# Coriolis constants as a linear constraint on the force field

A symmetry block with two normal modes contains three force constants and yields two frequencies. In a degenerate block the Coriolis constants can supply a third equation, linear in the force constants. We derive it in general and then solve the $F_2$ block of a tetrahedral XY$_4$ molecule in closed form.

## Two traces

Assume harmonic vibrations of atoms with masses $m_A$ and displacements $\mathbf u_A$ in the Eckart frame. Let a degenerate species occur $n$ times. Its components $\gamma$ are taken to transform like $x,y$ or $x,y,z$, to be mutually uncoupled, and to share one force-constant matrix $\mathbf F$. The symmetry coordinates and normal coordinates are

$$S_{i\gamma}=\sum_A\mathbf s_{i\gamma,A}\cdot\mathbf u_A,\qquad Q_{k\gamma}=\sum_A\sqrt{m_A}\;\mathbf l_{k\gamma,A}\cdot\mathbf u_A ,$$

where the vectors $\mathbf s$ are fixed by the geometry and the mass-weighted patterns $\mathbf l$ are orthonormal. For each component $S=\mathbf LQ$, with $\mathbf L^T\mathbf F\mathbf L=\boldsymbol\Lambda=\mathrm{diag}(\lambda_k)$ and $\lambda_k=\omega_k^2$. The Coriolis constants are

$$\zeta_{kk'}=\sum_A(\mathbf l_{kx,A}\times\mathbf l_{k'y,A})_z,\qquad \zeta_k\equiv\zeta_{kk},$$

so that mode $k$ carries the angular momentum $\zeta_k(Q_{kx}\dot Q_{ky}-Q_{ky}\dot Q_{kx})$ about $z$. For a rigid spherical top with the same rotational constant $B$ in both vibrational states, first-order Coriolis coupling spaces the P- and R-branch lines of an infrared fundamental by $2B(1-\zeta_k)$. Thus $\zeta_k$ can be read from the spectrum when $B$ is known.

Define two matrices from the masses and the geometry:

$$G_{ij}=\sum_A\frac{\mathbf s_{ix,A}\cdot\mathbf s_{jx,A}}{m_A},\qquad C_{ij}=\sum_A\frac{(\mathbf s_{ix,A}\times\mathbf s_{jy,A})_z}{m_A}.\tag{1}$$

The relation $S=\mathbf LQ$ means $\mathbf s_{i\gamma,A}/\sqrt{m_A}=\sum_kL_{ik}\mathbf l_{k\gamma,A}$. Substitution gives $\mathbf G=\mathbf L\mathbf L^T$ and the Meal–Polo relation $\mathbf C=\mathbf L\boldsymbol\zeta\mathbf L^T$. Hence $\mathbf G^{-1}\mathbf C=(\mathbf L^T)^{-1}\boldsymbol\zeta\mathbf L^T$ and $\mathbf C\mathbf F=\mathbf L\boldsymbol\zeta\boldsymbol\Lambda\mathbf L^{-1}$, whose traces are

$$\sum_k\zeta_k=\mathrm{tr}(\mathbf G^{-1}\mathbf C),\qquad \sum_k\lambda_k\zeta_k=\mathrm{tr}(\mathbf C\mathbf F).\tag{2}$$

The first sum is independent of the force field. The second is linear in it.

## The $F_2$ block of XY$_4$

The vibrations of XY$_4$ span $A_1+E+2F_2$. Place X, of mass $M$, at the origin and the Y atoms, of mass $m$, at $r\boldsymbol\sigma_p/\sqrt3$, with $\boldsymbol\sigma_p=(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$ for $p=1,\dots,4$. In terms of bond lengths $r_p$ and bond angles $\alpha_{pq}$, choose

$$S_{1x}=\tfrac12(\Delta r_1+\Delta r_2-\Delta r_3-\Delta r_4),\qquad S_{2x}=\frac{r}{\sqrt2}(\Delta\alpha_{12}-\Delta\alpha_{34}).$$

The other components follow by cyclic permutation of the axes. This choice fixes the sign of $F_{12}$ in the potential energy $\tfrac12\sum_\gamma(F_{11}S_{1\gamma}^2+2F_{12}S_{1\gamma}S_{2\gamma}+F_{22}S_{2\gamma}^2)$.

Let $\mathbf e_\gamma$ be the Cartesian unit vectors, and put $\mathbf t_{x,p}=(0,\sigma_{pz},\sigma_{py})$ and $\mathbf t_{y,p}=(\sigma_{pz},0,\sigma_{px})$. Differentiating the lengths and angles gives

$$\mathbf s_{1\gamma,X}=-\frac{2\mathbf e_\gamma}{\sqrt3},\quad \mathbf s_{1\gamma,p}=\frac{\mathbf e_\gamma+\mathbf t_{\gamma,p}}{2\sqrt3},\quad \mathbf s_{2\gamma,X}=\frac{4\mathbf e_\gamma}{\sqrt3},\quad \mathbf s_{2\gamma,p}=\frac{-2\mathbf e_\gamma+\mathbf t_{\gamma,p}}{2\sqrt3},$$

and Eq. (1) becomes

$$\mathbf G=\begin{pmatrix}\frac4{3M}+\frac1m&-\frac8{3M}\\[2pt]-\frac8{3M}&\frac{16}{3M}+\frac2m\end{pmatrix},\qquad \mathbf C=\begin{pmatrix}\frac4{3M}&-\frac8{3M}-\frac1m\\[2pt]-\frac8{3M}-\frac1m&\frac{16}{3M}+\frac1m\end{pmatrix}.\tag{3}$$

## Solution in closed form

The block is spanned by two orthonormal mass-weighted patterns. In pattern $a$ the atom X moves against a rigid Y$_4$ cage. In pattern $b$ the cage is sheared while X rests:

$$\mathbf a_{\gamma,X}=-\sqrt{\frac{4m}{M+4m}}\,\mathbf e_\gamma,\quad \mathbf a_{\gamma,p}=\sqrt{\frac{M}{4(M+4m)}}\,\mathbf e_\gamma,\quad \mathbf b_{\gamma,X}=0,\quad \mathbf b_{\gamma,p}=\frac{\mathbf t_{\gamma,p}}{\sqrt8}.$$

Pattern $a$ has Coriolis constant $1$, because $\mathbf e_x\times\mathbf e_y=\mathbf e_z$ and the pattern is normalised. In pattern $b$ each Y atom contributes $-1/8$. The cross terms vanish because $\sum_p\mathbf t_{\gamma,p}=0$. In this basis, therefore, $\boldsymbol\zeta_0=\mathrm{diag}(1,-\tfrac12)$.

With $\kappa=4/M+1/m$, the expansion of $\mathbf s/\sqrt{m_A}$ in these patterns has the coefficient matrix

$$\mathbf L_0=\begin{pmatrix}\sqrt{\kappa/3}&\sqrt{2/(3m)}\\-2\sqrt{\kappa/3}&\sqrt{2/(3m)}\end{pmatrix}.$$

The mass-weighted Hessian $\mathbf H=\mathbf L_0^T\mathbf F\mathbf L_0$ has the elements

$$H_{aa}=\frac{\kappa f_a}{3},\qquad H_{bb}=\frac{2f_b}{3m},\qquad H_{ab}=\frac{f_{ab}}3\sqrt{\frac{2\kappa}{m}},$$

where

$$f_a=F_{11}-4F_{12}+4F_{22},\quad f_b=F_{11}+2F_{12}+F_{22},\quad f_{ab}=F_{11}-F_{12}-2F_{22}.\tag{4}$$

Label the modes 3 and 4, and assume $\lambda_3>\lambda_4>0$. The eigenvalues are

$$\lambda_{3,4}=\tfrac12(H_{aa}+H_{bb})\pm\sqrt{\tfrac14(H_{aa}-H_{bb})^2+H_{ab}^2}.$$

The modes are $\mathbf l_3=\mathbf a\cos\theta+\mathbf b\sin\theta$ and $\mathbf l_4=-\mathbf a\sin\theta+\mathbf b\cos\theta$, with

$$\cos2\theta=\frac{H_{aa}-H_{bb}}{\lambda_3-\lambda_4},\qquad \sin2\theta=\frac{2H_{ab}}{\lambda_3-\lambda_4}.$$

Rotating $\boldsymbol\zeta_0$ through $\theta$ gives

$$\zeta_{3,4}=\tfrac14\pm\tfrac34\cos2\theta .\tag{5}$$

Each constant lies between $-\tfrac12$ and $1$ and measures the mixing of the two patterns. The two sums are

$$\zeta_3+\zeta_4=\tfrac12,\qquad Z\equiv\lambda_3\zeta_3+\lambda_4\zeta_4=H_{aa}-\tfrac12H_{bb}.$$

Written out with Eq. (4), the second reads

$$Z=\frac{4}{3M}F_{11}-2\left(\frac8{3M}+\frac1m\right)F_{12}+\left(\frac{16}{3M}+\frac1m\right)F_{22}.\tag{6}$$

The matrices (3) give $\mathrm{tr}(\mathbf G^{-1}\mathbf C)=\tfrac12$, and their $\mathrm{tr}(\mathbf C\mathbf F)$ is the right side of Eq. (6). The explicit solution thus reproduces both general relations (2).

## Recovering the force field

The two frequencies leave $\theta$ free. At fixed eigenvalues $\mathbf H$, and with it $\mathbf F$, is a constant plus terms linear in $\cos2\theta$ and $\sin2\theta$. The compatible force fields therefore form an ellipse in the space of $(F_{11},F_{12},F_{22})$. Equation (6) is a plane that cuts this ellipse.

Given $\lambda_3$, $\lambda_4$ and $\zeta_3$, the sum rule supplies $\zeta_4$ and hence $Z$. With $T=\lambda_3+\lambda_4=H_{aa}+H_{bb}$, two linear equations fix $f_a$ and $f_b$, while Eq. (5) fixes $\sin^22\theta$ and so the magnitude of $f_{ab}$:

$$f_a=\frac{T+2Z}{\kappa},\qquad f_b=m(T-Z),\qquad f_{ab}=\pm(\lambda_3-\lambda_4)\sqrt{\frac m\kappa(1-\zeta_3)(1+2\zeta_3)}.\tag{7}$$

Inverting Eq. (4) completes the solution:

$$F_{11}=\frac{f_a+4f_b+4f_{ab}}9,\qquad F_{12}=\frac{2f_b-f_a-f_{ab}}9,\qquad F_{22}=\frac{f_a+f_b-2f_{ab}}9.\tag{8}$$

For $-\tfrac12<\zeta_3<1$ there are two force fields, which merge at the end points. Both are positive definite, since both eigenvalues are positive.

The two solutions differ by $f_{ab}\to-f_{ab}$, an operation that contains no mass, and $\lambda_k$ and $\zeta_k$ are even in $f_{ab}$. If $\mathbf F$ is independent of the masses, as in the Born–Oppenheimer approximation, the two fields therefore give the same $\lambda_k$ and $\zeta_k$ in every isotopologue with four equal Y masses.

## Numbers for a model of CF$_4$

Take $M$ = 12 amu and $m$ = 18.998 amu, with the assumed force constants $F_{11}$ = 600 N/m, $F_{12}$ = 80 N/m and $F_{22}$ = 100 N/m. The results below belong to this model force field.

The wavenumbers $\sqrt{\lambda_k}/(2\pi c)$ are 1268 and 625 cm$^{-1}$. The mixing angle is 18.4°, so that $\zeta_3$ = 0.850 and $\zeta_4$ = -0.350. The weighted sum over modes is $Z$ = 4.360 × 10²⁸ s$^{-2}$. Equation (6), which needs no diagonalisation, gives 4.360 × 10²⁸ s$^{-2}$.

Now treat the two wavenumbers as data. Every row of the table, computed from Eqs. (7) and (8), reproduces them.

| $\zeta_3$ | Sign of $f_{ab}$ | $F_{11}$ (N/m) | $F_{12}$ (N/m) | $F_{22}$ (N/m) |
|---|---|---|---|---|
| 1 | $f_{ab}=0$ | 373 | 64.0 | 155 |
| 0.850 | + | 600 | 80 | 100 |
| 0.850 | − | 316 | 151 | 242 |
| 1/2 | + | 878 | 180 | 97.9 |
| 1/2 | − | 432 | 292 | 321 |

The model's value of $\zeta_3$ selects the second and third rows, and the second is the assumed field. The two differ in their mode shapes: the ratio of bend to stretch $|S_2/S_1|$ in the lower mode is 6.30 for the second row and 0.169 for the third. The further premise that the lower mode is mainly a bend therefore singles out the second row.

Each force constant traces an ellipse when Eqs. (7) and (8) are plotted against $\zeta_3$, with the masses of CF$_4$ and the wavenumbers held at 1268 and 625 cm$^{-1}$. The two signs of $f_{ab}$ give the two arcs of each ellipse, which join at $\zeta_3=-\tfrac12$ and $1$. The frequencies alone allow the whole curves, while the vertical line at $\zeta_3$ = 0.850 cuts each ellipse twice, at the values in the second and third rows of the table.

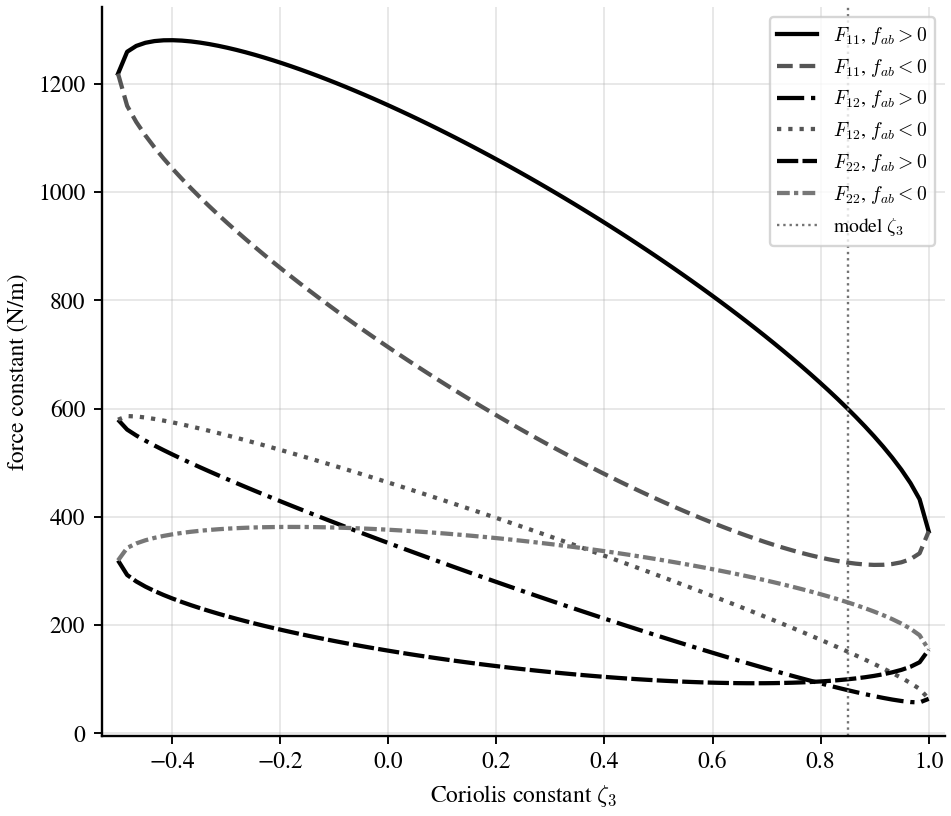

## Comparison with a general block

An $n\times n$ block has $n(n+1)/2$ force constants. One isotopologue supplies $n$ frequencies and, because of the sum rule, at most $n-1$ independent diagonal Coriolis constants. These data fall short by at least $(n-1)(n-2)/2$, which vanishes for $n=2$ and is positive for larger blocks.

For $n=2$ the equations are

$$\mathrm{tr}(\mathbf G\mathbf F)=\sum_k\lambda_k,\qquad \mathrm{tr}(\mathbf C\mathbf F)=\sum_k\lambda_k\zeta_k,\qquad \det\mathbf G\,\det\mathbf F=\prod_k\lambda_k .$$

The two linear equations are independent provided the symmetric part of $\mathbf C$ is not a multiple of $\mathbf G$. In XY$_4$ this holds because the eigenvalues $1$ and $-\tfrac12$ of $\mathbf G^{-1}\mathbf C$ differ. The linear equations then define a line in the space of force constants, on which the quadratic determinant condition selects at most two points.